The largest common margin against codeposition of both elements

A gas deposits a compound MaXb. The same gas could also deposit free M or free X. This guide finds how far the gas can be kept from both unwanted deposits at once while the compound does not etch. At each stop, write down your prediction before you read on.

Premises and conventions

One mole of MaXb contains a moles of M atoms and b moles of X atoms, with a > 0 and b > 0. Temperature T and total pressure are fixed. The gas is in internal equilibrium, so each element has one chemical potential in it, μM and μX. The gas supply is large enough that these potentials stay constant while a small amount of solid forms.

The possible solids are pure M, pure X and the pure compound, each with its bulk free energy. Other compounds, solid solutions, strain and surface energies are left out of the model.

The pure solid elements at the same T and pressure are the reference states, with chemical potentials μM° and μX°. The activities αM and αX of the elements in the gas are defined by

μM = μM° + RT ln αM
μX = μX° + RT ln αX

The formation free energy ΔGf belongs to the reaction a M(solid) + b X(solid) → MaXb, per mole of MaXb. The molar free energy of the compound is therefore a μM° + b μX° + ΔGf. We take ΔGf < 0 and write g = −ΔGf, so that g > 0.

Step 1. What does it cost to deposit a free element?

Stop and predict: when one mole of M atoms leaves the gas and becomes solid M, what is the change in free energy?

The gas loses μM and the solid gains μM°. The change is

μM° − μM = −RT ln αM

Call this quantity u. In the same way, call v the change for one mole of X atoms:

u = −RT ln αM
v = −RT ln αX

At fixed temperature and pressure a spontaneous process lowers the free energy. If u > 0, depositing M would raise it, so M does not deposit. If u < 0, depositing M lowers it, and codeposition is allowed. Thus u is the margin against free M, and v is the margin against free X. Each is counted per mole of atoms of the element concerned.

The margin held against both elements at once is the smaller of the two:

m = min(u, v)

Step 2. What does the compound require?

Stop and predict: will a large margin against the elements help or hinder deposition of the compound?

When one mole of MaXb forms from the gas, the gas loses a μM + b μX and the solid gains a μM° + b μX° + ΔGf. The change in free energy is

ΔG = ΔGf − a RT ln αM − b RT ln αX
   = −g + a u + b v

Define the driving force for deposition as D = −ΔG. Then

a u + b v = g − D

The compound grows for D > 0, is in equilibrium with the gas for D = 0, and etches for D < 0. Larger margins lower D, so they hinder deposition.

This relation also shows why the search needs a condition on the compound. If both activities are lowered towards zero, u and v grow without bound, but D becomes negative and the film etches. We therefore require D ≥ 0. The problem is now complete: find the greatest m = min(u, v) among all gases with D ≥ 0.

Step 3. An upper bound

Stop and predict: two numbers u and v have a fixed weighted sum a u + b v. How large can the smaller one be?

By the definition of m, u ≥ m and v ≥ m. Multiply the first inequality by a and the second by b. Both factors are positive, so the directions of the inequalities are kept. Adding them gives

(a + b) m ≤ a u + b v

Insert the result of Step 2 and use D ≥ 0:

(a + b) m ≤ g − D ≤ g

Division by the positive number a + b gives

m ≤ g/(a + b) = −ΔGf/(a + b)

The bound is the size of the formation free energy per mole of atoms in the compound.

Step 4. Is the bound reached, and where?

Stop and predict: which choice of u and v turns every inequality in Step 3 into an equality?

Try u = v = g/(a + b). Then a u + b v = g, so D = 0. The condition D ≥ 0 is met, and the smaller margin is g/(a + b). The bound is reached.

No other gas composition, described by its two activities, reaches it. To see this, suppose m = g/(a + b). Subtract (a + b) m = g from a u + b v = g − D:

a (u − m) + b (v − m) = −D

The left side is a sum of two terms that are zero or positive. The right side is zero or negative. Both sides must therefore be zero. Since a and b are positive, this requires u = m, v = m and D = 0.

The greatest common margin is thus

m* = −ΔGf/(a + b)

Step 5. From margins to activities

Stop and predict: for a compound MX2, should the activity of X at the optimum be twice that of M?

The optimum has u = v. Since u = −RT ln αM and v = −RT ln αX, equal margins mean equal activities, whatever the values of a and b. Solving −RT ln α = m* for the shared activity gives

αM = αX = exp(ΔGf/((a + b)RT))

The exponent is negative, so both activities lie below 1, and neither element deposits. As a check, form the product that describes equilibrium of the compound:

αM^a αX^b = exp(ΔGf/(RT))

This is the condition D = 0 written with activities.

The stoichiometry enters through the sum a + b in the exponent. It does not set a ratio between the two activities.

Step 6. Where the optimum lies in the stability window

Stay on the equilibrium line D = 0, where a u + b v = g. At one end the gas is saturated with M, so u = 0 and v = g/b. At the other end it is saturated with X, so v = 0 and u = g/a. Between the ends both margins are positive.

Stop and predict: is the best point halfway between the ends?

Measured from the M-saturated end, the optimum lies at the fraction

[g/(a + b)] / [g/a] = a/(a + b)

of the window in u, which is also its fraction on the scale of ln αM. It is the midpoint when a = b.

For MX2, with a = 1 and b = 2, the fraction is 1/3. The midpoint of that window has u = g/2, and the line u + 2v = g then gives v = g/4. Its common margin is g/4, which is smaller than the g/3 available at the optimum.

Where along the equilibrium line is the smaller of the two margins greatest? The plot shows u and v, each divided by g, for MX and MX2 at D = 0; the common margin is the lower of the u line and the v line of the compound, so it is greatest where they cross. For MX the crossing lies at the midpoint of the window, while for MX2 it lies nearer the M-saturated end, at u = g/3.

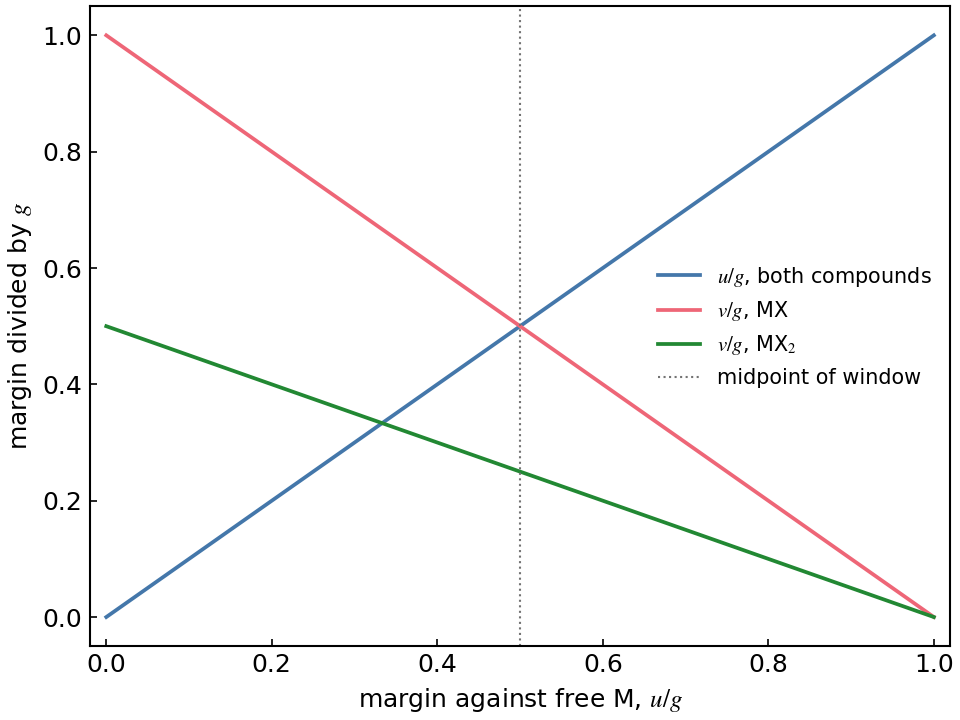

The cost of missing the optimum follows from v = (g − a u)/b, whose slope with respect to u is −a/b. Let e be a positive shift of u along the line:

• If u rises by e, v falls by (a/b)e, and the common margin falls by (a/b)e.
• If u falls by e, v rises, and the common margin falls by e.

For a = b the two directions cost the same.

Step 7. The price of growth

The greatest margin belongs to D = 0, where the compound neither grows nor etches. A growing film needs D > 0.

Stop and predict: what replaces g when a driving force D is prescribed?

Step 3 already contains the inequality (a + b) m ≤ g − D. Equality again requires u = v, so the greatest common margin at a prescribed driving force is

m*(D) = (−ΔGf − D)/(a + b)

Each unit of driving force per mole of compound costs 1/(a + b) units of common margin. The margin is positive as long as D < −ΔGf. As D approaches zero from above, m*(D) approaches m*, so a growing film can come as close to the greatest margin as desired without reaching it.

Numerical illustration: SiC against silicon and graphite

Take a model of SiC at 1500 K, with pure solid silicon and graphite as the reference states. Here a = b = 1. The formation free energy is an assumed parameter, ΔGf = −60 kJ per mole of SiC. The numbers below are therefore results of the model.

Stop and predict: how is the available free energy shared between the two margins at the optimum?

It is shared equally. The greatest common margin is

m* = −ΔGf/2 = 30 kJ per mole of atoms

or 0.311 eV per atom. The corresponding activities are

αSi = αC = exp(ΔGf/(2RT)) = 0.0902

Their product is 0.00814, which equals exp(ΔGf/(RT)) as equilibrium with SiC demands.

Compare a gas on the same equilibrium line with αSi = 0.5. The fixed product gives αC = 0.0163. The two gases have these margins:

Equal activities: 30 kJ/mol against silicon, 30 kJ/mol against graphite.
Silicon-rich gas: 8.64 kJ/mol against silicon, 51.4 kJ/mol against graphite.

The silicon-rich gas is better protected against graphite, but its common margin is the smaller value, 8.64 kJ/mol.

Finally, let the film grow with a chosen driving force D = 10 kJ per mole of SiC. The greatest common margin becomes

m*(D) = (−ΔGf − D)/2 = 25 kJ per mole of atoms

and both activities rise to 0.135. They remain below 1, so in this model SiC grows while neither silicon nor graphite can deposit.